LINEARITY OF THE KING PLOT

The frequency of an atomic line changes from one isotope to another. We derive a formula for this isotope shift and then show that the shifts of two lines, divided by a common mass factor and plotted against each other, fall on a straight line. At each "Predict", work out an answer before reading on.

Premises and conventions

We use SI units, with e > 0 the elementary charge, h Planck's constant and ε₀ the vacuum permittivity. The atom or ion is free of external fields.

P1. Isotope A has a nucleus of charge Ze, mass M_A and spin zero. Its charge distribution is rigid, spherical and of finite extent, with mean square radius ⟨r²⟩_A.

P2. A reference Hamiltonian H₀ describes the electrons around an infinitely heavy spherical nucleus of mean square radius ⟨r²⟩₀. It includes the electron repulsion and may include spin–orbit coupling. It is rotationally invariant and the same for all isotopes. Each level used has no degeneracy beyond the 2J + 1 orientations of its angular momentum J.

P3. The Hamiltonian of isotope A differs from H₀ by two terms: the nonrelativistic kinetic energy of the nucleus, and the change in its Coulomb potential. We keep both to first order in perturbation theory and drop their squares and products.

P4. The angle-averaged electron number density of a level a is taken as a constant, n_a, throughout a sphere that contains the charge of every nucleus considered, the reference nucleus included.

Both perturbations in P3 are rotational scalars. By the Wigner–Eckart theorem, each therefore shifts all 2J + 1 states of a level equally, by its expectation value in an eigenstate of H₀.

Line i joins a lower level l to an upper level u, with hν_i = E_u − E_l. For two isotopes of different mass, every difference is taken as A minus A′:

δν_i = ν_i(A) − ν_i(A′),
μ = 1/M_A − 1/M_A′,
δ⟨r²⟩ = ⟨r²⟩_A − ⟨r²⟩_A′.   (1)

Thus μ is an inverse mass, and it is positive when A is the lighter isotope.

Step 1. Let the nucleus move

Predict: in the frame where the total momentum vanishes, how is the kinetic energy of the nucleus related to the electron momenta p_j?

The nucleus must carry momentum −P, where P = Σ_j p_j. We measure the electron positions from the nucleus, so the potential energy contains no mass. The nuclear mass then enters through the term

P²/(2M_A) = (1/(2M_A)) Σ_j p_j² + (1/M_A) Σ_(j<k) p_j·p_k.   (2)

The first sum is called the normal mass term. The second, which couples pairs of electrons, is called the specific mass term. Both carry the same factor 1/M_A.

By P3, level a moves by ⟨P²⟩_a/(2M_A). Subtracting the shift of the lower level from that of the upper level and dividing by h, we find that line i moves by K_i/M_A, where

K_i = (⟨P²⟩_u − ⟨P²⟩_l)/(2h).   (3)

The expectation values belong to eigenstates of H₀, so the mass-shift coefficient K_i is the same for every isotope.

Step 2. Give the nucleus a size

Predict: spread a point nucleus into a thin spherical shell of radius s. Does the energy of an electron rise or fall, and with which power of s?

By Gauss's law, the potential outside the shell is that of the point charge, and inside it is constant at its surface value. The potential energy of an electron at radius r therefore changes by

U_s(r) = (Ze²/(4πε₀)) (1/r − 1/s) for r < s,
U_s(r) = 0 for r ≥ s.   (4)

This is positive inside the shell, so the energy rises. By P4 the electron density comes out of the integral over that region:

n_a ∫₀ˢ U_s(r) 4πr² dr
= n_a (Ze²/ε₀) ∫₀ˢ (r − r²/s) dr
= n_a (Ze²/ε₀) (s²/2 − s²/3)
= n_a Ze² s²/(6ε₀).   (5)

The power is s².

Predict: which property of a general spherical charge distribution takes the place of s²?

Such a distribution is a sum of shells, each weighted by its fraction of the charge. Potentials add, so s² is replaced by its weighted mean, which is ⟨r²⟩.

The perturbation in P3 is the potential energy due to isotope A minus that due to the reference nucleus. The point-charge potential cancels in this difference, and level a moves by

n_a Ze² (⟨r²⟩_A − ⟨r²⟩₀)/(6ε₀).

Line i consequently moves by F_i (⟨r²⟩_A − ⟨r²⟩₀), where

F_i = Ze² (n_u − n_l)/(6ε₀h).   (6)

The densities belong to eigenstates of H₀, so the field-shift coefficient F_i is also the same for every isotope. If the upper level has the smaller density at the nucleus, F_i is negative and the frequency falls as the nucleus grows.

Step 3. Compare two isotopes

First-order shifts add. With ν_i⁰ the frequency given by H₀,

ν_i(A) = ν_i⁰ + K_i/M_A + F_i (⟨r²⟩_A − ⟨r²⟩₀).

Predict: which terms survive when the same expression for A′ is subtracted?

The terms ν_i⁰ and F_i⟨r²⟩₀ cancel. With the definitions (1),

δν_i = K_i μ + F_i δ⟨r²⟩.   (7)

Each term is a product of an electronic factor, which depends on the line, and a nuclear factor, which depends on the isotope pair.

Step 4. Eliminate the radii

Predict: you know the masses and the shifts of two lines, but no radii. What should you divide (7) by so that a single nuclear variable remains?

Divide by μ, which is nonzero because the masses differ. Define the modified shifts x = δν₁/μ and y = δν₂/μ, and put q = δ⟨r²⟩/μ. Then

x = K₁ + F₁q,
y = K₂ + F₂q.   (8)

The same q appears in both equations, because both lines are compared in the same pair of nuclei. For F₁ ≠ 0 the first equation gives q = (x − K₁)/F₁. Substitution in the second gives y = K₂ + (F₂/F₁)(x − K₁), or

y = Sx + B, with S = F₂/F₁ and B = K₂ − (F₂/F₁)K₁.   (9)

The plot of y against x, with one point for each isotope pair, is the King plot. Neither S nor B depends on the pair, so all the points lie on one straight line. This result holds under P1–P4 with F₁ ≠ 0. Two pairs with different q suffice to fix the line.

Predict: if the radii vary irregularly from isotope to isotope, does the plot bend?

It does not. By (8), changing q by Δq moves a point by (F₁Δq, F₂Δq), which is a displacement along the line. The radii decide where the points sit on it.

Step 5. Find what the line can test

Predict: three isotopes form three pairs. Is the collinearity of their three points a test of (9)?

Order the isotopes A, A′, A″ by increasing mass, and call the pairs I = (A, A′), II = (A′, A″) and III = (A, A″). Differences add, so μ_III = μ_I + μ_II, and likewise for the shifts of each line. With w = μ_I/(μ_I + μ_II), it follows that

x_III = w x_I + (1 − w) x_II,
y_III = w y_I + (1 − w) y_II.   (10)

The third point lies on the segment joining the other two, whatever the frequencies are. A test of linearity therefore needs at least four isotopes.

Predict: do collinear points prove that (7) has no further term?

Add a term G_i t to (7), where G_i depends on the line and t on the pair. Now q = (x − K₁ − G₁t/μ)/F₁, and the same substitution gives

y = Sx + B + (G₂ − SG₁) t/μ.   (11)

The points remain collinear if G₂ = SG₁, or if t/μ is a linear function of x. Points that are not collinear thus contradict (7), but collinear points do not prove it.

Step 6. A numerical illustration: Yb⁺, 411 nm against 436 nm

Take a model of Yb⁺ with Z = 70 that obeys P1–P4. Line 1 is the 411 nm line and line 2 is the 436 nm line; the wavelengths serve as labels.

The isotopes A = 168, 170, 172, 174 and 176 have the given atomic masses 167.9339, 169.9348, 171.9364, 173.9389 and 175.9426 amu. In the model, each nuclear mass is the atomic mass minus Z electron masses.

We assume the electronic coefficients

F₁ = −16.0 GHz/fm², K₁ = −1700 GHz·amu,
F₂ = −16.4 GHz/fm², K₂ = −1600 GHz·amu,

and we also assume the values of δ⟨r²⟩ in the table below. The resulting shifts, slope and intercept belong to this model and are not measured properties of ytterbium. Equations (1) and (7) give:

A, A′ | μ (1/amu) | assumed δ⟨r²⟩ (fm²) | δν₁ (MHz) | δν₂ (MHz)
168, 170 | 7.014588 × 10⁻⁵ | −0.15 | 2280.752 | 2347.767
170, 172 | 6.853656 × 10⁻⁵ | −0.14 | 2123.488 | 2186.342
172, 174 | 6.698860 × 10⁻⁵ | −0.11 | 1646.119 | 1696.818
174, 176 | 6.550217 × 10⁻⁵ | −0.10 | 1488.646 | 1535.197

Dividing each shift by its μ gives the four points of the King plot:

A, A′ | x (GHz·amu) | y (GHz·amu)
168, 170 | 32514.41 | 33469.77
170, 172 | 30983.29 | 31900.37
172, 174 | 24573.13 | 25329.96
174, 176 | 22726.67 | 23437.34

Predict: from the four electronic coefficients, what slope and intercept should these points have?

Equation (9) predicts S = 1.0250 and B = 142.5 GHz·amu.

Now use the points themselves. The slopes Δy/Δx between successive points are 1.0250, 1.0250 and 1.0250. The line through the first and last points meets x = 0 at y = 142.5 GHz·amu. The four unevenly spaced points therefore lie on one straight line, with slope F₂/F₁ and intercept K₂ − (F₂/F₁)K₁.

Step 4 eliminated the radii to give the line (9), drawn here for S = 1.0250 and B = 142.5 GHz·amu together with the four points of the model. The pairs run in order of increasing mass from (168, 170) at the upper right to (174, 176) at the lower left. The electronic coefficients alone fix the line, and q = δ⟨r²⟩/μ decides only where each point sits on it.

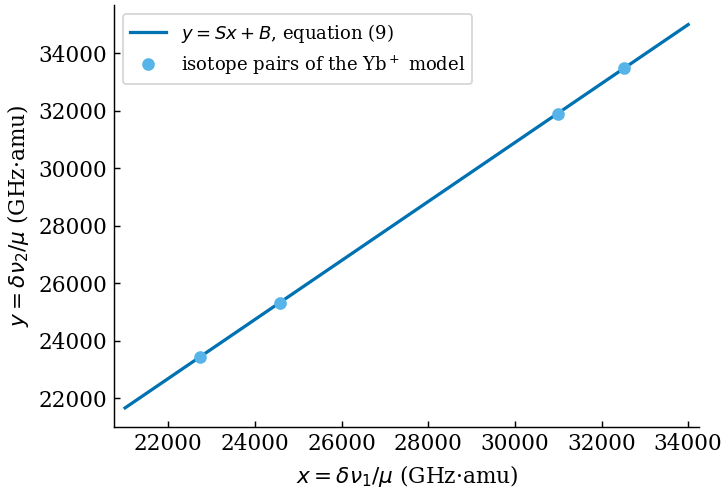

